# How to read a level-mixing plot: following an electron pair down in field

Take two electrons with equal spins in an ideally thin GaAs layer, with relative angular momentum one. Their relative motion has Landau levels $n=0,1,2,\dots$, and their repulsion mixes these. We follow the pair from strong field to weak, so read the plot from right to left.

**1. Fix the zero.** At the top edge the pair is confined to $n=0$. Depth below that edge is the energy it gains by mixing in higher levels.

**2. Start at the right.** The solid curve lies nearest the dotted line here, because perturbation theory works best when the level spacing is large compared with the repulsion. (Above about 20 T, constant mass and static screening are doubtful, so this end extrapolates the model.)

**3. Watch the gap between dashed and solid.** It measures what the levels above $n=1$ add. Follow it leftwards until it closes.

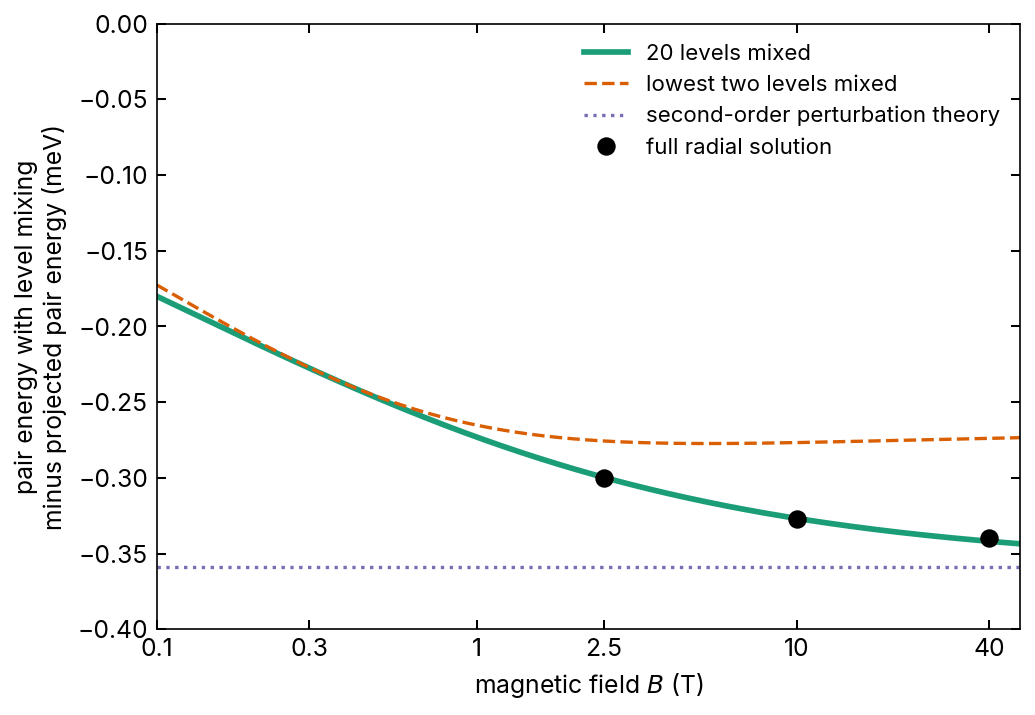

**4. Ask why it closes.** Weaker field means stronger relative mixing, yet near 0.3 T the higher levels add almost nothing. The pair can reach $n=2$ by two routes: directly from $n=0$, with coupling $V_{02}=0.096\,E_C$, or from $n=1$, with $V_{12}=0.170\,E_C$. Here $E_C$ is the repulsion at one magnetic length. If $c_0$ and $c_1$ are the amplitudes in the lowest two levels, the routes cancel when

$$\frac{c_1}{c_0}=-\frac{V_{02}}{V_{12}}\approx-0.56.$$

**5. Test this on the plot.** With two levels, the energy shift is exactly $V_{01}c_1/c_0$. At 0.3 T, $V_{01}=0.37$ meV. Read the height of the dashed curve there and divide: the amplitude ratio comes out near $-0.6$, close to cancellation. The routes to the next few levels nearly cancel at similar ratios.

**6. Finish at the left edge.** The gap has opened again. Repeat the division at 0.1 T, where $V_{01}=0.22$ meV: the ratio is now about $-0.8$. The route through $n=1$ outweighs the direct one, and the higher levels are back in play.